\section{The point source behind the three-beam pitch limit}

\subsection*{The result and its premises}

A hexagonal array with nearest-neighbour pitch $a$ can be imaged by three diffraction orders. Lengths are measured at the wafer, $\lambda$ is the vacuum wavelength, and pupil coordinates are given in units of the numerical aperture $\mathrm{NA}$, so the pupil is the closed unit disc. The premises are scalar fields, a thin mask whose order amplitudes do not depend on the angle of incidence, equal amplitudes and phases of the three orders, an aberration-free pupil of uniform transmission, and best focus.

Let $\mathbf u_1,\mathbf u_2,\mathbf u_3$ be unit vectors at mutual angles of $120^\circ$, and let the three orders lie at $\kappa\mathbf u_j$. One of them is the zeroth order, so its position is also that of the source point. The orders are neighbours in the reciprocal lattice, whose shortest vector has length $4\pi/(\sqrt3\,a)$. Since $|\mathbf u_j-\mathbf u_l|=\sqrt3$ for $j\neq l$,
\begin{equation}
\frac{2\pi\,\mathrm{NA}}{\lambda}\,\sqrt3\,\kappa=\frac{4\pi}{\sqrt3\,a}
\quad\Longrightarrow\quad
\kappa=\frac{2\lambda}{3\,\mathrm{NA}\,a}.
\end{equation}
All three orders pass if $\kappa\le1$, which gives
\begin{equation}
a\ge a_0=\frac{2\lambda}{3\,\mathrm{NA}} .
\end{equation}
The image is
\begin{equation}
I(\mathbf r)=\Bigl|\sum_{j=1}^{3}e^{i\mathbf k_j\cdot\mathbf r}\Bigr|^2
=3+2S(\mathbf r),\qquad
S=\sum_{j<l}\cos\bigl[(\mathbf k_j-\mathbf k_l)\cdot\mathbf r\bigr],
\end{equation}
with $\mathbf k_j=(2\pi\,\mathrm{NA}/\lambda)\,\kappa\mathbf u_j$. It has maxima $I=9$ on a hexagonal lattice of pitch $a$ and zeros between them. In a model resist that stays where it is exposed, the maxima become pillars.

For a square array of pitch $p$, four orders at the corners of a reciprocal-lattice cell lie at distance $\lambda/(\sqrt2\,\mathrm{NA}\,p)$ from the pupil centre. The same requirement gives $p\ge p_0=\lambda/(\sqrt2\,\mathrm{NA})$. At the two limits the hexagonal array is denser by the factor
\begin{equation}
\frac{2/(\sqrt3\,a_0^2)}{1/p_0^2}=\frac{3\sqrt3}{4}.
\end{equation}

\subsection*{Where the assumption enters}

The condition $\kappa\le1$ treats each order as a point in the pupil. That is the assumption of a point source. Let the source instead be a uniformly bright disc of radius $\sigma$, in units of $\mathrm{NA}$, whose points are mutually incoherent. A source point displaced by $\mathbf s$ from the disc centre, $|\mathbf s|\le\sigma$, moves all three orders to $\kappa\mathbf u_j+\mathbf s$. Each order thus becomes a disc of radius $\sigma$.

As long as all three orders pass, the displacement multiplies the total field by a common phase factor, which drops out of $I$. Every source point then produces the same image. Under the stated premises, the finite source acts through the pupil edge.

\subsection*{The corrected pitch}

Require that all three orders pass for every source point. The point of each order disc farthest from the pupil centre is at $\kappa+\sigma$, so the condition becomes $\kappa+\sigma\le1$, or
\begin{equation}
a\ge a_\sigma=\frac{a_0}{1-\sigma}=a_0\,(1+\sigma+\sigma^2+\dots),\qquad 0\le\sigma<1 .
\end{equation}
The first correction to the minimum pitch is therefore $+\sigma a_0$.

Moving the source cannot recover this loss. If the whole triangle of orders is displaced by $\mathbf c$, then $\sum_j\mathbf u_j=0$ gives
\begin{equation}
\frac13\sum_{j=1}^{3}|\kappa\mathbf u_j+\mathbf c|^2=\kappa^2+|\mathbf c|^2\ge\kappa^2 .
\end{equation}
At least one order centre is then at distance $\kappa$ or more from the pupil centre, and the edge of its disc is at $\kappa+\sigma$ or more.

A fourth order must stay outside the pupil if the image is to remain a three-beam image. The next orders lie at $-2\kappa\mathbf u_j$, and they are blocked for every source point if $2\kappa-\sigma>1$. At the corrected limit $\kappa=1-\sigma$ this means $\sigma<1/3$.

The argument carries over to the four orders of the square array, whose position vectors also sum to zero. Its limit becomes $p_0/(1-\sigma)$. Both densities fall by the factor $(1-\sigma)^2$, and their ratio stays $3\sqrt3/4$.

\subsection*{What happens if the pitch is not corrected}

Now keep $a=a_0$, so that $\kappa=1$, and let the source be a disc with $0<\sigma<1/3$. Order $j$ passes if $|\mathbf u_j+\mathbf s|^2\le1$, that is, if
\begin{equation}
2\,\mathbf u_j\cdot\mathbf s+s^2\le0 .
\end{equation}
Summed over $j$, the left-hand sides give $3s^2$, which is positive for $\mathbf s\neq0$. Every source point except the centre therefore loses at least one order.

To find the image, let $\varphi$ be the angle between $\mathbf s$ and $\mathbf u_j$. The order passes if $\cos\varphi\le-s/2$, which is an arc of width $\pi-2\arcsin(s/2)$. The arcs of two orders are centred $2\pi/3$ apart, so they overlap over a width $\pi/3-2\arcsin(s/2)$. Averaged over the disc, a given order passes for a fraction $q$ of the source and a given pair for a fraction $w$:
\begin{equation}
q=\frac12-\eta,\qquad w=\frac16-\eta,\qquad
\eta=\frac{2}{\pi\sigma^2}\int_0^\sigma s\,\arcsin\frac s2\,ds
=\frac{\sigma}{3\pi}+O(\sigma^3).
\end{equation}
The intensities of the source points add, and the image becomes $I=3q+2wS$. The sum $S$ runs from $-3/2$ to $3$, as the zeros and maxima of the three-beam image show. The contrast is
\begin{equation}
C=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=\frac{3w}{2q+w}
=\frac37\left(1-\frac{8\sigma}{7\pi}\right)+O(\sigma^2).
\end{equation}

For a point source $C=1$, but for a disc source at $a=a_0$ the contrast tends to $3/7$ as $\sigma\to0$. The point-source image at the limit pitch is thus not the limit of the images from shrinking discs. At a fixed pitch $a_0<a<3a_0/2$, by contrast, the disc fits once $\sigma\le1-a_0/a=1-\kappa$. The next orders are then blocked, since $2\kappa-\sigma\ge3\kappa-1>1$, and the full contrast returns.

\subsection*{Size of the correction for EUV at NA 0.33}

Take $\lambda=$ 13.5\,nm and a source disc of assumed radius $\sigma=$ 0.1. This radius is a model parameter, and the corrected values below depend on it.

\begin{center}
\begin{tabular}{lcc}
\hline
Minimum pitch & Point source (nm) & Disc source (nm)\\
\hline
Hexagonal, three orders & 27.3 & 30.3\\
Square, four orders & 28.9 & 32.1\\
\hline
\end{tabular}
\end{center}

For the hexagonal pillar array, the first correction $\sigma a_0$ is 2.73\,nm, and the full increase $a_\sigma-a_0$ is 3.03\,nm. The pillar density at the limit falls to 0.810 of its point-source value. If the array is instead kept at $a_0$, the same source lowers the contrast from 1 to 0.413.

The relation can also be read as a bound on the source. For a target pitch of 32\,nm, the three orders pass in full for disc radii up to
\begin{equation}
\sigma_{\max}=1-\frac{a_0}{a},
\end{equation}
which is 0.148 here. The margin between the target pitch and $a_0$ sets the source size that the three-beam image can accept.

The minimum pitch $a_\sigma$ of the hexagonal array is plotted against the source radius $\sigma$ for $\lambda=$ 13.5\,nm and $\mathrm{NA}=$ 0.33, together with its first-order form $a_0(1+\sigma)$. The full curve reaches the target pitch of 32\,nm at $\sigma_{\max}=$ 0.148. The first-order line falls increasingly below it as the source grows.

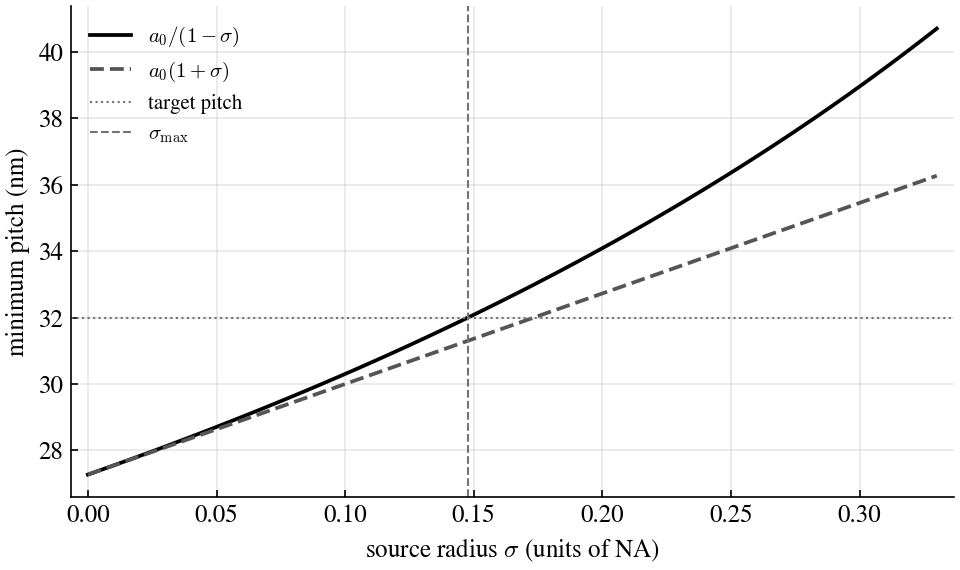

